# Worst-case channel loss in a back-channel etch

In a back-channel etch, the source and drain metal lies directly on the oxide channel film. The etchant removes the metal between the two electrodes and then meets the channel surface. A site that clears early waits, exposed, until the slowest site has cleared. For fractional half-ranges $u$ of the metal thickness and $v$ of the metal etch rate, the greatest channel loss is

$$
L=\frac{h}{S}\left[\frac{1+u}{1-v}-\frac{1-u}{1+v}\right]=\frac{2h\,(u+v)}{S\,(1-v^2)} .
$$

Here $h$ is the nominal metal thickness and $S$ is the selectivity, defined as the nominal metal etch rate divided by the channel etch rate. The derivation below also turns $L$ into a requirement on $S$.

## Premises and conventions

1. **Geometry.** Etching proceeds straight down. Each site between the electrodes is treated as a column of metal on a column of channel oxide.
2. **Metal thickness.** The metal at a site has thickness $h(1+x)$, with $-u\le x\le u$ and $0\le u<1$.
3. **Metal etch rate.** The metal at a site is removed at the rate $r(1+y)$, with $-v\le y\le v$ and $0\le v<1$. This rate is constant in time, and etching starts at $t=0$ everywhere.
4. **Channel etch rate.** Exposed channel oxide is removed at the rate $r/S$, the same at every site and constant in time. Covered channel oxide is not removed.
5. **Stopping rule.** The etch ends everywhere at one time $T$, the moment at which the slowest site clears.
6. **Worst case.** The deviations $x$ and $y$ vary independently, so that every pair within their ranges can occur. In particular, the plate has a site with the thickest metal and the lowest rate, and another with the thinnest metal and the highest rate.
7. **Channel thickness.** The channel film is thicker than $L$, so it is not etched through.

The quantities $u$ and $v$ are half-ranges: the thickness runs from $h(1-u)$ to $h(1+u)$, a full range of $2uh$. They are not standard deviations.

## Step 1: When does a site clear?

By premise 3, the metal left at a site after a time $t$ is

$$
m(t)=h(1+x)-r(1+y)\,t
$$

until it reaches zero. Setting $m(t)=0$ gives the clearing time

$$
t_\mathrm{c}(x,y)=\frac{h}{r}\,\frac{1+x}{1+y}.
$$

The denominator is positive because $y\ge -v>-1$.

## Step 2: Which sites clear last and first?

The premises bound the numerator and the denominator separately:

$$
0<1-u\le 1+x\le 1+u,\qquad 0<1-v\le 1+y\le 1+v .
$$

All these quantities are positive. The quotient is therefore largest when its numerator is largest and its denominator smallest, and it is smallest in the opposite case:

$$
\frac{h}{r}\,\frac{1-u}{1+v}\;\le\; t_\mathrm{c}(x,y)\;\le\;\frac{h}{r}\,\frac{1+u}{1-v}.
$$

By premise 6, both bounds are reached. The last site to clear has thick metal and a low rate, $(x,y)=(u,-v)$. The first has thin metal and a high rate, $(x,y)=(-u,v)$. The stopping rule then fixes the total etch time:

$$
T=\frac{h}{r}\,\frac{1+u}{1-v}.
$$

## Step 3: How much channel does a site lose?

The channel at a site is exposed from $t_\mathrm{c}(x,y)$ to $T$. Integrating the constant channel rate over this interval gives the loss

$$
\ell(x,y)=\int_{t_\mathrm{c}(x,y)}^{T}\frac{r}{S}\,dt
=\frac{r}{S}\,\bigl[T-t_\mathrm{c}(x,y)\bigr].
$$

The factor $r/S$ and the time $T$ are the same for all sites. The loss is therefore greatest where $t_\mathrm{c}$ is smallest, which is the site $(-u,v)$ from Step 2:

$$
L=\ell(-u,v)=\frac{r}{S}\left[\frac{h}{r}\,\frac{1+u}{1-v}-\frac{h}{r}\,\frac{1-u}{1+v}\right]
=\frac{h}{S}\left[\frac{1+u}{1-v}-\frac{1-u}{1+v}\right].
$$

The nominal rate $r$ cancels. At fixed $S$, a faster etchant shortens the exposure and raises the channel rate by the same factor.

## Step 4: Combine the fractions

Over the common denominator $(1-v)(1+v)=1-v^2$, the numerator is

$$
\begin{aligned}
(1+u)(1+v)-(1-u)(1-v)
&=(1+u+v+uv)-(1-u-v+uv)\\
&=2(u+v).
\end{aligned}
$$

Hence

$$
\boxed{L=\frac{2h\,(u+v)}{S\,(1-v^2)}}
$$

If $u=v=0$, all sites clear together and $L=0$, as the stopping rule demands.

The shorter estimate $2h(u+v)/S$ equals $(1-v^2)L$. It understates the greatest loss by the fraction $v^2$.

## Step 5: The required selectivity

Let $d>0$ be the greatest channel loss that the design permits. The condition $L\le d$, multiplied by the positive quantity $S/d$, becomes

$$
S\ge S_\mathrm{min}=\frac{2h\,(u+v)}{d\,(1-v^2)} .
$$

If the etchant is already chosen and $S$ is fixed, the same condition limits the metal thickness variation:

$$
u\le \frac{S\,d\,(1-v^2)}{2h}-v .
$$

If the right-hand side is negative, no thickness uniformity can meet the loss limit at that $v$. The rate variation must then be reduced, or $h$, $S$ or $d$ changed.

## What follows for the plate

**Spread of the channel thickness.** The slowest site clears at $T$ and loses nothing, while the fastest site loses $L$. A channel film of uniform initial thickness $c$ therefore ends with thicknesses from $c-L$ to $c$.

**The nominal site.** At $x=y=0$ the clearing time is $h/r$, so the loss is

$$
\ell(0,0)=\frac{h}{S}\left[\frac{1+u}{1-v}-1\right]
=\frac{h\,(u+v)}{S\,(1-v)}
=\frac{1+v}{2}\,L .
$$

A loss measured at a nominal site must be multiplied by $2/(1+v)$ to give the greatest loss on the plate.

**Which variation to reduce first.** Differentiating the boxed result gives

$$
\frac{\partial L}{\partial u}=\frac{2h}{S(1-v^2)},\qquad
\frac{\partial L}{\partial v}=\frac{2h\,(1+2uv+v^2)}{S(1-v^2)^2}.
$$

Their ratio is

$$
\frac{\partial L/\partial v}{\partial L/\partial u}
=\frac{1+2uv+v^2}{1-v^2}
=1+\frac{2v(u+v)}{1-v^2}.
$$

For $v>0$ this exceeds 1. A small reduction of $v$ then lowers the greatest loss by more than an equal reduction of $u$.

## Two changes of premise

**Extra etch time.** Suppose the etch runs for $(1+q)T$ with $q\ge0$, instead of stopping at $T$. Every site is exposed for an additional time $qT$, which adds $(r/S)\,qT$ to its loss. The greatest loss becomes

$$
L_q=\frac{h}{S}\left[\frac{2(u+v)}{1-v^2}+q\,\frac{1+u}{1-v}\right].
$$

Premise 7 must then hold with $L_q$ in place of $L$.

**A channel rate that follows the local metal rate.** Premise 4 makes the channel rate uniform. Suppose instead that whatever speeds up the metal etch at a site speeds up the channel etch by the same factor, so that the local channel rate is $r(1+y)/S$. With the stopping time $T$, the loss is

$$
\ell'(x,y)=\frac{r(1+y)}{S}\left[T-\frac{h(1+x)}{r(1+y)}\right]
=\frac{rT(1+y)-h(1+x)}{S}.
$$

This increases with $y$ and decreases with $x$, so its maximum is again at $(-u,v)$:

$$
L'=\frac{h}{S}\left[\frac{(1+u)(1+v)}{1-v}-(1-u)\right]
=\frac{2h\,(u+v)}{S\,(1-v)}=(1+v)\,L .
$$

The required selectivity rises by the same factor $1+v$. Premise 7 must hold with $L'$ in place of $L$.

## Numerical illustration: molybdenum electrodes on IGZO

Consider a model molybdenum film of nominal thickness 200 nm, wet-etched on a model indium gallium zinc oxide (IGZO) channel of thickness 30 nm. The design permits a channel loss of 2 nm. The assumed half-ranges are $u$ = 0.05 for the metal thickness and $v$ = 0.1 for the metal etch rate. The assumed nominal metal etch rate is 2 nm/s.

The bracket in the formula for $L$ equals 0.303, so the least selectivity is

$S_\mathrm{min}$ = 30.3.

With $S$ set to the unrounded value of $S_\mathrm{min}$, the channel etch rate is 0.0660 nm/s. The three sites discussed above then behave as follows.

| Site | Metal thickness (nm) | Metal rate (nm/s) | Clearing time (s) | Channel exposure (s) | Channel loss (nm) |
|---|---|---|---|---|---|
| Slowest, $(u,-v)$ | 210 | 1.80 | 117 | 0 | 0 |
| Nominal, $(0,0)$ | 200 | 2 | 100 | 16.7 | 1.10 |
| Fastest, $(-u,v)$ | 190 | 2.20 | 86.4 | 30.3 | 2 |

The fastest site uses up the whole permitted loss and keeps 28 nm of channel, so premise 7 is met. If the channel rate followed the local metal rate, the same loss limit would require a selectivity of 33.3. These selectivities belong to the model with its assumed variations; the assumed nominal rate sets the times in the table but does not affect $S_\mathrm{min}$.

Step 5 gives the least selectivity $S_\mathrm{min}$, plotted here against the half-range $v$ of the metal etch rate for three half-ranges $u$ of the metal thickness, with $h$ = 200 nm and $d$ = 2 nm held fixed. The required selectivity rises with $v$ on every curve, and a larger $u$ raises it further. The vertical line marks the assumed $v$ = 0.1, where the middle curve gives $S_\mathrm{min}$ = 30.3.

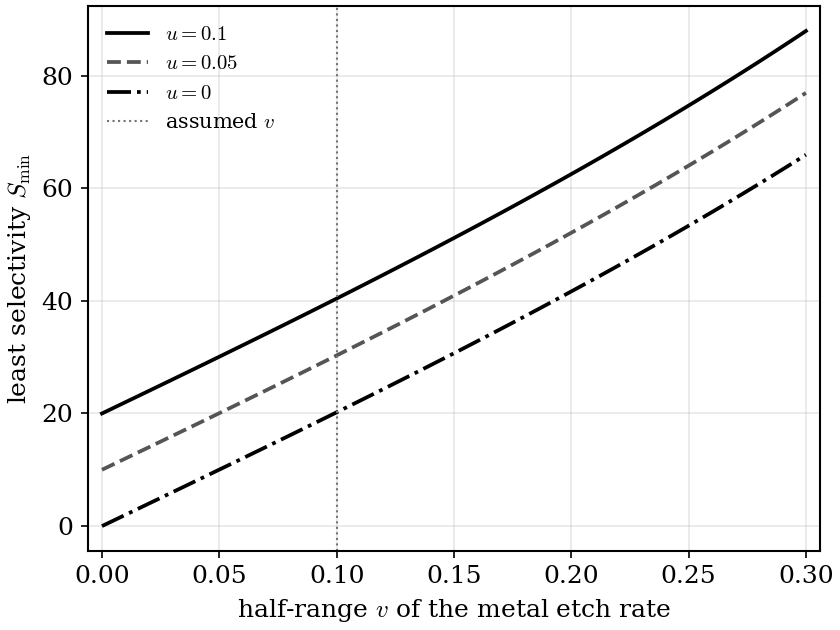

